# Lanczos recursion and residual norm: problems with solutions

**Conventions.** $H$ is a bounded Hermitian operator, an $N\times N$ matrix if the dimension is finite, and $\sigma(H)$ is its spectrum. The dagger is the conjugate transpose, and $\|\psi\|^2=\psi^\dagger\psi$. The vector $e_j$ is the $j$th unit column of length $m$, and $s(j)$ is the $j$th component of a column $s$. Arithmetic is taken to be free of rounding. A normalised start vector $v_1$ defines the Krylov spaces

$$K_j=\operatorname{span}\{v_1,Hv_1,\dots,H^{j-1}v_1\}.$$

## Problem 1. The three-term recursion

Orthonormalise the Krylov sequence and show that each new vector follows from the two before it. What does a vanishing new vector imply?

**Solution.** Suppose that $v_1,\dots,v_j$ are orthonormal and that the first $k$ of them span $K_k$ for each $k\le j$. Then $K_{j+1}$ is spanned by $K_j$ and $Hv_j$. The Gram–Schmidt step is

$$w_j=Hv_j-\sum_{k=1}^{j}(v_k^\dagger Hv_j)\,v_k,\qquad b_{j+1}=\|w_j\|,\qquad v_{j+1}=\frac{w_j}{b_{j+1}}.$$

This fixes the phase of $v_{j+1}$ so that $v_{j+1}^\dagger Hv_j=b_{j+1}$ is real and positive. The coefficients in the sum fall into three classes.

- For $k=j$, the number $a_j=v_j^\dagger Hv_j$ is real because $H$ is Hermitian.
- For $k=j-1$, Hermiticity gives $v_{j-1}^\dagger Hv_j=(v_j^\dagger Hv_{j-1})^*=b_j$.
- For $k\le j-2$, the vector $Hv_k$ lies in $K_{k+1}\subseteq K_{j-1}$, which is orthogonal to $v_j$. Hence $v_k^\dagger Hv_j=(Hv_k)^\dagger v_j=0$.

With $v_0=0$ and $b_1=0$, the result is the Lanczos recursion

$$\boxed{b_{j+1}v_{j+1}=Hv_j-a_jv_j-b_jv_{j-1}.}\tag{1}$$

If $w_m=0$, then $H$ maps $K_m$ into itself and the recursion stops. In that case $b_{m+1}v_{m+1}$ stands for the zero vector. From here on, $b_2,\dots,b_m$ are taken to be positive.

## Problem 2. Matrix form and Ritz pairs

Collect $m$ steps into one equation for $V_m=(v_1,\dots,v_m)$. Then find the Ritz pairs: the numbers $\theta$ and unit vectors $y\in K_m$ for which $Hy-\theta y$ is orthogonal to $K_m$.

**Solution.** By (1), column $j$ of $HV_m$ is $b_jv_{j-1}+a_jv_j+b_{j+1}v_{j+1}$. For $j<m$ all these vectors are columns of $V_m$. For $j=m$ the term $b_{m+1}v_{m+1}$ is left over. Therefore

$$\boxed{HV_m=V_mT_m+b_{m+1}v_{m+1}e_m^{T},}\tag{2}$$

with the real symmetric tridiagonal matrix

$$T_m=\begin{pmatrix}a_1&b_2&&\\ b_2&a_2&\ddots&\\ &\ddots&\ddots&b_m\\ &&b_m&a_m\end{pmatrix}.$$

Multiply (2) by $V_m^\dagger$. Since $V_m^\dagger V_m$ is the identity and $V_m^\dagger v_{m+1}=0$, this gives $V_m^\dagger HV_m=T_m$.

Write $y=V_ms$, so that $\|y\|=\|s\|$. The condition $V_m^\dagger(Hy-\theta y)=0$ becomes $T_ms=\theta s$. The Ritz pairs are thus

$$(\theta_i,\;y_i=V_ms_i),\qquad T_ms_i=\theta_is_i,\qquad i=1,\dots,m.$$

The $s_i$ are chosen real and orthonormal, and the $\theta_i$ are numbered in ascending order.

## Problem 3. The residual norm

(a) Find $r_i=\|Hy_i-\theta_iy_i\|$ and the sum of the $r_i^2$.

(b) Decide when $r_i$ vanishes.

(c) Compare the cost of this result with a direct evaluation, for an $N\times N$ matrix whose number of nonzero entries per row is bounded independently of $N$.

**Solution.** (a) Apply (2) to $s_i$. The term $V_mT_ms_i$ equals $\theta_iy_i$, which leaves

$$Hy_i-\theta_iy_i=b_{m+1}\,s_i(m)\,v_{m+1}.$$

Every residual is a multiple of the same unit vector $v_{m+1}$, and

$$\boxed{r_i=b_{m+1}\,|s_i(m)|.}\tag{3}$$

The matrix with columns $s_i$ is orthogonal, so its last row has unit length. Hence

$$\sum_{i=1}^m r_i^2=b_{m+1}^2.\tag{4}$$

(b) Suppose $s_i(m)=0$. The last row of $T_ms_i=\theta_is_i$ then gives $b_ms_i(m-1)=0$, so $s_i(m-1)=0$. Working upwards row by row gives $s_i=0$, which contradicts the normalisation. Thus $r_i=0$ holds if and only if $b_{m+1}=0$.

(c) One step of (1) takes one product with $H$, two inner products, two vector subtractions and one scaling. So $m$ steps cost $O(Nm)$ operations and need three vectors of length $N$ in memory.

A direct evaluation of $r_i$ forms $y_i$ from all $m$ Lanczos vectors, at a further cost of $O(Nm)$ per Ritz pair, and applies $H$ once more. Equation (3) uses $b_{m+1}$, which step $m$ has already supplied, and one component of an eigenvector of the $m\times m$ matrix $T_m$. The residual norm is free in the sense that it needs no further operation on a vector of length $N$.

## Problem 4. What the residual norm guarantees

Show that $\sigma(H)$ has a point within $r_i$ of $\theta_i$. Must the lowest point of $\sigma(H)$ lie within $r_1$ of $\theta_1$?

**Solution.** By the spectral theorem, the unit vector $y_i$ defines a probability measure $\mu_i$ on $\sigma(H)$. In finite dimension its weights are the squared moduli of the overlaps of $y_i$ with orthonormal eigenvectors of $H$. In terms of this measure,

$$\theta_i=y_i^\dagger Hy_i=\int E\,d\mu_i(E),\qquad r_i^2=\int(E-\theta_i)^2\,d\mu_i(E).$$

The second integrand is at least the squared distance from $\theta_i$ to the spectrum, so

$$\min_{E\in\sigma(H)}|E-\theta_i|\le r_i.\tag{5}$$

The first integral gives $\theta_1\ge\min\sigma(H)$. The difference can exceed $r_1$: if $v_1$ is an eigenvector with a higher eigenvalue, the recursion stops at $m=1$ with $r_1=0$, although $\theta_1>\min\sigma(H)$.

## Problem 5. Lanczos coefficients of the Bethe lattice

Model amorphous silicon by a Bethe lattice of coordination four, an infinite connected network without rings in which each atom has four neighbours. Give each atom $p$ one orbital $|p\rangle$, take these orbitals to be orthonormal, and set the on-site energy to zero. With a hopping energy $t>0$ and a sum over bonds,

$$H=-t\sum_{\langle pq\rangle}\big(|p\rangle\langle q|+|q\rangle\langle p|\big).$$

(a) Show that $\|H\|\le2\sqrt3\,t$.

(b) Find all $a_j$ and $b_j$ when $v_1$ is the orbital of one atom, called the centre.

**Solution.** (a) In each bond let $p$ be the atom nearer to the centre and $q$ the farther one. The amplitudes of a normalised state $\psi$ obey

$$2|\psi_p||\psi_q|\le\frac{|\psi_p|^2}{\sqrt3}+\sqrt3\,|\psi_q|^2.$$

Sum this over all bonds. An atom other than the centre is the nearer end of three bonds and the farther end of one, so it collects the weight $3/\sqrt3+\sqrt3=2\sqrt3$. The centre collects $4/\sqrt3$, which is smaller. Hence $|\psi^\dagger H\psi|\le2\sqrt3\,t$. The operator is bounded, and its spectrum lies in $[-2\sqrt3\,t,\,2\sqrt3\,t]$.

(b) Shell $n$ consists of the atoms $n$ bonds from the centre. It holds $N_0=1$ or $N_n=4\cdot3^{n-1}$ atoms for $n\ge1$. Define the orthonormal shell states

$$u_n=\frac1{\sqrt{N_n}}\sum_{p\in\text{shell }n}|p\rangle.$$

No bond joins two atoms of one shell, and all atoms of a shell have the same numbers of inner and outer neighbours. So $Hu_n$ is a combination of the adjacent shell states. There are $N_{n+1}$ bonds between shells $n$ and $n+1$, which gives

$$u_{n+1}^\dagger Hu_n=-t\,\frac{N_{n+1}}{\sqrt{N_nN_{n+1}}}=-t\sqrt{\frac{N_{n+1}}{N_n}}.$$

The choice $v_j=(-1)^{j-1}u_{j-1}$ makes these couplings positive and satisfies (1) with

$$a_j=0,\qquad b_2=2t,\qquad b_j=\sqrt3\,t\quad(j\ge3).\tag{6}$$

## Problem 6. Three steps by hand

Find the Ritz values and residual norms for $m=3$. Check $r_1$ directly on the lattice.

**Solution.** From (6),

$$T_3=t\begin{pmatrix}0&2&0\\2&0&\sqrt3\\0&\sqrt3&0\end{pmatrix},\qquad\det(\theta-T_3)=\theta\,(\theta^2-7t^2).$$

Equation (3) with $b_4=\sqrt3\,t$ gives the last column of the table.

| $i$ | $\theta_i$ | $s_i^T$ | $r_i$ |
|---|---|---|---|
| 1 | $-\sqrt7\,t$ | $(2,-\sqrt7,\sqrt3)/\sqrt{14}$ | $3t/\sqrt{14}$ |
| 2 | $0$ | $(\sqrt3,0,-2)/\sqrt7$ | $\sqrt{12/7}\;t$ |
| 3 | $\sqrt7\,t$ | $(2,\sqrt7,\sqrt3)/\sqrt{14}$ | $3t/\sqrt{14}$ |

The squares add up to $3t^2=b_4^2$, as (4) requires.

On the lattice, $y_1$ has the amplitudes $2/\sqrt{14}$, $1/(2\sqrt2)$ and $1/(2\sqrt{14})$ on each atom of shells 0, 1 and 2. On these shells $Hy_1$ and $\theta_1y_1$ agree. Each of the 36 atoms of shell 3 receives the amplitude $-t/(2\sqrt{14})$ from its inner neighbour. The residual therefore has the norm $6t/(2\sqrt{14})=3t/\sqrt{14}$, in agreement with (3).

## Problem 7. Any number of steps

Find the Ritz values and residual norms of the Bethe lattice for $m\ge2$.

**Solution.** Put $s(j)=(-1)^{j-1}x_j$ and $\theta=-2\sqrt3\,t\cos\varphi$ with $0<\varphi<\pi$. The eigenvalue equation becomes

$$2\sqrt3\,t\cos\varphi\;x_j=b_jx_{j-1}+b_{j+1}x_{j+1},\qquad x_{m+1}=0.$$

The end condition and rows 3 to $m$ are satisfied by $x_j=C\sin[(m+1-j)\varphi]$ for $j\ge2$. Row 2 then fixes $x_1=\tfrac{\sqrt3}{2}C\sin m\varphi$. Row 1 requires $3\cos\varphi\sin m\varphi=2\sin[(m-1)\varphi]$, that is,

$$\sin m\varphi\cos\varphi+2\cos m\varphi\sin\varphi=0.$$

Define $D=1+3\sin^2\varphi$ and an angle $\delta$ in $(0,\pi)$ by

$$\cos\delta=\frac{\cos\varphi}{\sqrt D},\qquad\sin\delta=\frac{2\sin\varphi}{\sqrt D}.$$

The condition reads $\sin(m\varphi+\delta)=0$. Since $d\delta/d\varphi=2/D>0$, the phase $m\varphi+\delta$ rises monotonically from $0$ to $(m+1)\pi$. This yields all $m$ Ritz values:

$$m\varphi_i+\delta(\varphi_i)=i\pi,\qquad\theta_i=-2\sqrt3\,t\cos\varphi_i,\qquad i=1,\dots,m.\tag{7}$$

The normalisation is

$$C^{-2}=\sum_{k=1}^m\sin^2k\varphi-\tfrac14\sin^2m\varphi=\frac m2-\tfrac12\cot\varphi\,\sin m\varphi\cos m\varphi+\tfrac14\sin^2m\varphi.$$

At a root of (7), $\sin m\varphi\cos m\varphi=-2\sin\varphi\cos\varphi/D$ and $\sin^2m\varphi=4\sin^2\varphi/D$. Thus $C^{-2}=m/2+1/D$. The last component has the modulus $|C|\sin\varphi_i$, and (3) gives

$$\boxed{r_i=\sqrt3\,t\,\sin\varphi_i\left(\frac m2+\frac1{1+3\sin^2\varphi_i}\right)^{-1/2}.}\tag{8}$$

## Problem 8. The band of the amorphous-silicon model

Take an assumed hopping energy $t$ of 2 eV. The energies that follow are those of the model.

(a) Use the residual norms to determine the spectrum.

(b) Find how the lowest Ritz value and its residual norm behave for large $m$, and tabulate them.

(c) How many steps bring $r_1$ below 10 meV?

**Solution.** (a) Since $0<\delta<\pi$, equation (7) places $\varphi_i$ between $(i-1)\pi/m$ and $i\pi/m$. Every energy in $[-2\sqrt3\,t,\,2\sqrt3\,t]$ therefore lies within $2\sqrt3\,\pi t/m$ of a Ritz value. By (8), $r_i\le t\sqrt{6/m}$, and by (5) that Ritz value lies within this distance of the spectrum.

Both distances tend to zero as $m\to\infty$. The spectrum is a closed set, so it contains the whole interval. Together with Problem 5(a),

$$\sigma(H)=[-2\sqrt3\,t,\;2\sqrt3\,t].$$

The model has one band, with its lower edge at −6.928 eV and a width of 13.86 eV.

(b) As $m\to\infty$, $\varphi_1\to0$ and $\delta/\varphi_1\to2$, so $\varphi_1\simeq\pi/(m+2)$. Here $\simeq$ means that the ratio tends to one. The height of $\theta_1$ above the band edge is $\Delta=2\sqrt3\,t\,(1-\cos\varphi_1)$. Expanding it and (8) gives

$$\Delta\simeq\frac{\sqrt3\,\pi^2t}{(m+2)^2},\qquad r_1\simeq\frac{\sqrt6\,\pi t}{(m+2)^{3/2}}.\tag{9}$$

Solving (7) numerically gives the following values.

| $m$ | $\theta_1$ (eV) | $\Delta$ (eV) | $r_1$ from (8) (eV) | $r_1$ from (9) (eV) |
|---|---|---|---|---|
| 3 | −5.292 | 1.64 | 1.60 | 1.38 |
| 10 | −6.687 | 0.241 | 0.375 | 0.370 |
| 30 | −6.895 | 0.0334 | 0.0850 | 0.0850 |
| 100 | −6.925 | 0.00329 | 0.0149 | 0.0149 |

In the first row $\Delta$ exceeds $r_1$. This is consistent with (5), because $\theta_1$ itself lies in the band. In the other rows $\Delta$ is smaller than $r_1$, and (9) gives $\Delta/r_1\simeq\pi/\sqrt{2(m+2)}$.

(c) For $m\ge2$ the angle $\varphi_1$ lies below $\pi/2$ and falls as $m$ grows. In (8), $\sin\varphi_1$ then falls and the bracket grows, so $r_1$ decreases monotonically.

Setting the second expression in (9) equal to the tolerance gives the estimate $m\approx$ 131.3. Equations (7) and (8) give a residual norm of 10.03 meV after 131 steps and 9.921 meV after 132 steps. The tolerance is therefore first met after **132 steps**, where the lowest Ritz value lies 1.90 meV above the band edge.

The residual norm falls more slowly than the height $\Delta$ above the band edge, with a slope that tends to $-3/2$ rather than $-2$ in the double-logarithmic plot against $m$, drawn for $t=$ 2 eV with $m$ treated as continuous. The two curves cross between $m=3$ and $m=4$, and beyond this point $r_1$ overestimates $\Delta$ by a growing factor. The asymptotic form (9) merges with the exact result (8) well before $r_1$ reaches the tolerance of 10 meV.

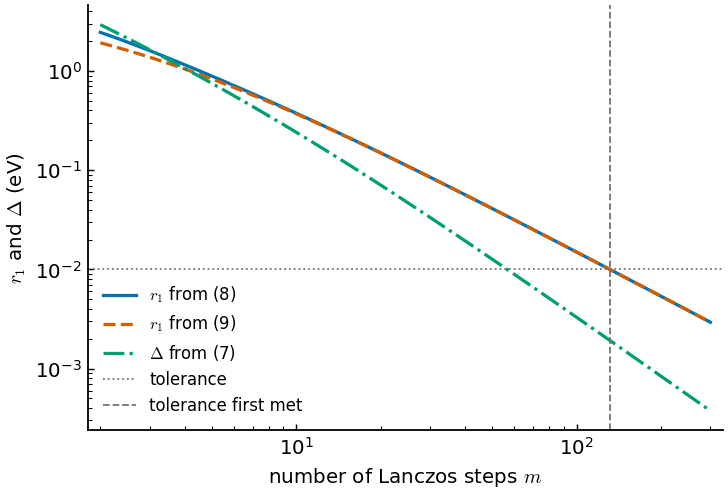

A direct evaluation of this residual in the atomic basis would involve shells 0 to $m$, which hold $2\cdot3^m-1$ atoms, here 1.91 × 10⁶³. Equation (3) gives the same norm from $b_{m+1}=\sqrt3\,t$ and the last component of one eigenvector of a tridiagonal matrix of order 132.